LATCH-UP CROSS-SECTION OF A WELL STRIP BETWEEN TWO TAPS: LIMITS AND SCALING

A uniform well strip of length L and width w has resistance R′ per length and ideal taps at both ends. An ion feeds a current I, proportional to its LET, into the strip at distance x from one tap. With LET_th the threshold value, the latch-up cross-section is

σ = wL √(1 − LET_th/LET) for LET > LET_th, and σ = 0 otherwise.

The threshold current is I_th = 4V_on/(R′L).

[1] What is presumed
V is the magnitude of the potential shift from the tap potential. It is uniform across the width, and the parasitic structure draws no current before turn-on. Latch-up follows if V reaches V_on at the struck point. The cross-section σ is the area of the strike points that latch, for ions at normal incidence. LET means energy deposited per path length; division by the mass density would leave LET_th/LET unchanged.

[2] Where the 4 comes from
The current sees two resistors in parallel, R′x and R′(L − x), so

V(x) = I R′ x(L − x)/L.

The product x(L − x) peaks at L²/4, in the middle. Hence V_max = I R′L/4, and setting this equal to V_on gives I_th.

[3] Where the square root comes from
Put u = x/L and s = I/I_th = LET/LET_th. The condition V ≥ V_on becomes 4s u(1 − u) ≥ 1. Its limits are u = ½ ± ½√(1 − 1/s), so the sensitive fraction is their separation, f = √(1 − 1/s). The inert parts lie next to the taps.

[4] What dimensions settle
The strip problem contains L, R′, I and V_on, built from three independent dimensions: length, current and voltage. One dimensionless group remains, G = I R′L/V_on. Therefore f depends on G alone. The circuit supplies what dimensions cannot: G = 4s and f = √(1 − 4/G).

[5] From LET to current
Let the ion deposit energy along a collection depth d, let each carrier pair cost energy E_p, and let all the charge of one sign arrive at constant current during a time τ. With q the elementary charge,

I = q LET d/(E_p τ).

With sheet resistance R_s, R′ = R_s/w. Thus

s = q LET d R_s L/(4 V_on w E_p τ).

Raising LET, d, R_s or L raises s; raising V_on, w, E_p or τ lowers it.

[6] Numbers for krypton ions on a memory well
The taps are 50 µm apart. The model assumes w = 2 µm, R_s = 1000 Ω per square, V_on = 0.7 V, d = 1 µm, E_p = 4 eV and τ = 1 ns. The krypton ions are assigned an assumed LET of 7000 eV/nm. Then:

R′ = 500 Ω/µm
I = 0.280 mA
I_th = 0.112 mA
LET_th = 2800 eV/nm
s = 2.50
f = 0.775
σ = 77.5 µm²

These results belong to the model strip.

[7] Just above threshold
Write s = 1 + ε. Then f = √[ε/(1 + ε)] = √ε (1 − ε/2 + …). The cross-section starts with a vertical tangent because the voltage profile is parabolic at its top: a small excess ε opens a window whose width grows as √ε.

[8] Far above threshold
For s ≫ 1, f = 1 − 1/(2s) − 1/(8s²) − …. The plateau is the full strip area wL. For the model strip the first two terms give 0.800, and the third brings the sum to 0.780.

[9] Where the regimes meet
Define the crossover as the point where the leading threshold law √(s − 1) reaches the plateau value 1. This gives s = 2, where the full formula gives f = 1/√2. The model strip lies on the plateau side.

The plot below shows the sensitive fraction f against the excess ε = s − 1 on logarithmic axes, with the threshold law √ε and the plateau value 1 for comparison. The full result follows the threshold law at small ε, passes below the intersection of the two limits at ε = 1, and approaches the plateau at large ε. The model strip is marked at ε = 1.50.

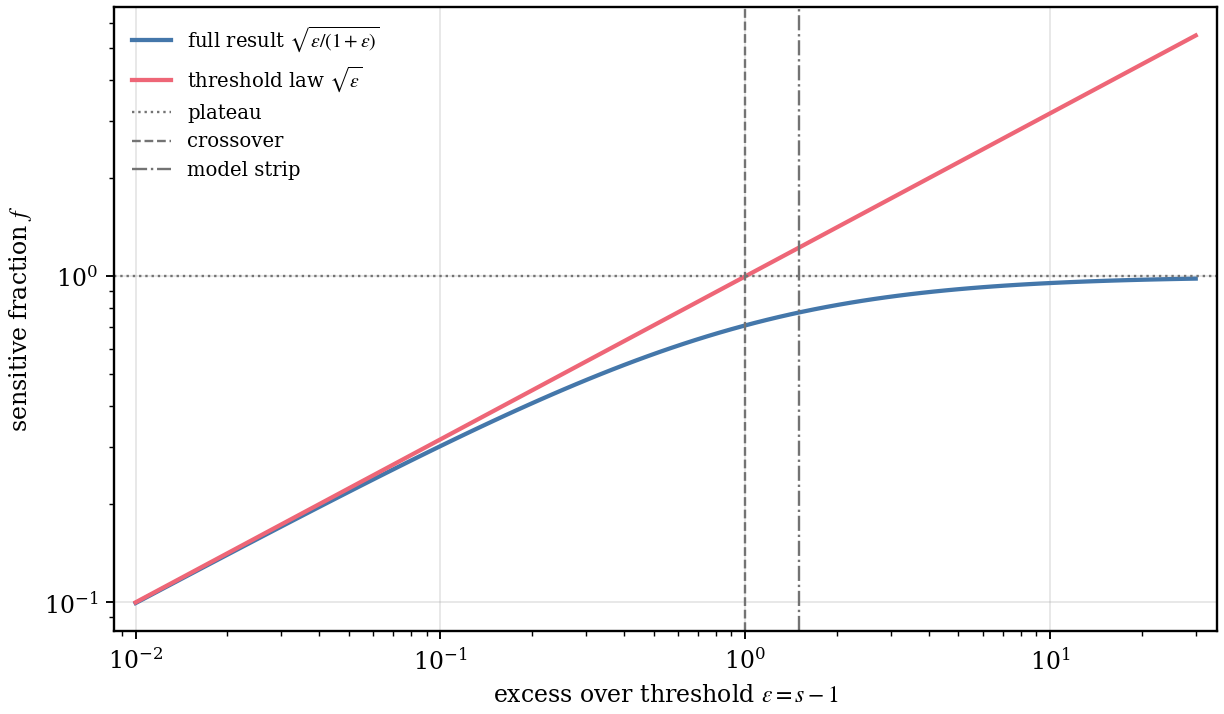

[10] One parameter at a time
For a parameter p that raises s, hold the others fixed and write s = p/p_c. Small p, up to p_c, gives σ = 0; comments 7 and 8 describe f just above p_c and at large p. For a parameter that lowers s, s = p_c/p and f = √(1 − p/p_c). Small p then gives f = 1 − p/(2p_c) − …, while large p, from p_c upward, gives zero. The limits p_c and the crossovers are:

LET: 2800 and 5590 eV/nm
d: 0.399 and 0.799 µm
R_s: 399 and 799 Ω per square
L: 20.0 and 39.9 µm
V_on: 1.75 and 0.876 V
w: 5.01 and 2.50 µm
E_p: 10.0 and 5.01 eV
τ: 2.50 and 1.25 ns

For L and w, σ also contains the parameter as a prefactor, which the next two comments include.

[11] Tap spacing has its own length scale
Define λ = V_on/(R′I), here 4.99 µm. Then s = L/(4λ), and the sensitive length is

ℓ = √[L(L − 4λ)].

Strips with L ≤ 4λ have no cross-section. For L = 4λ(1 + δ) with small δ, ℓ = 4λ√δ (1 + δ/2 + …). For L ≫ 4λ, ℓ = L − 2λ − 2λ²/L − …. Each tap thus protects a length that tends to λ, since the far tap then carries a vanishing share of the current. Here ℓ = 38.7 µm, and the three terms give 39.0 µm.

[12] Width acts twice
At fixed R_s and I, a wider strip offers more area but less resistance. With w_c = R_s I L/(4V_on),

σ = wL √(1 − w/w_c).

For small w, σ = wL[1 − w/(2w_c) − …]. For w = w_c(1 − η), σ = w_c L √η (1 − η). Setting the derivative of w²(1 − w/w_c) to zero gives the maximum at w = 2w_c/3, where s = 3/2. For the model this width is 3.34 µm, with σ = 96.4 µm². Widening the strip from its assumed width to this value therefore raises σ.

[13] How errors in the inputs spread
Differentiation gives d ln f/d ln s = 1/(2(s − 1)). This diverges at threshold and falls as 1/(2s) far above it. At the model's s it equals 0.333, which is also the logarithmic slope of σ with LET.

[14] Extra taps
Divide L into n equal segments with ideal taps. Each segment has s/n in place of s, so the sensitive fraction of the whole is √(1 − n/s) for n < s and zero for n ≥ s. One added tap in the model leaves a fraction 0.448; two equally spaced added taps leave none.

[15] What quasi-static demands
Give the strip a capacitance C′ per length. Away from the strike, ∂²V/∂x² = R′C′ ∂V/∂t. The slowest mode, sin(πx/L), decays with time constant τ₁ = R′C′L²/π². For a constant current that starts at t = 0 in the middle, this mode leaves at t = τ the relative voltage deficit

(8/π²) exp(−τ/τ₁),

to leading order for τ ≫ τ₁. The threshold current for a central strike rises by the same fraction. With an assumed C′ = 1 fF/µm, τ₁ = 0.127 ns and the deficit is 3.0 × 10⁻⁴.

The plateau expansions at small τ, large R_s or large L therefore carry a second condition, τ ≫ τ₁. As L grows, τ₁ reaches τ at L = π√[τ/(R′C′)] = 140 µm. The quasi-static plateau in L thus requires 4λ ≪ L ≪ π√[τ/(R′C′)].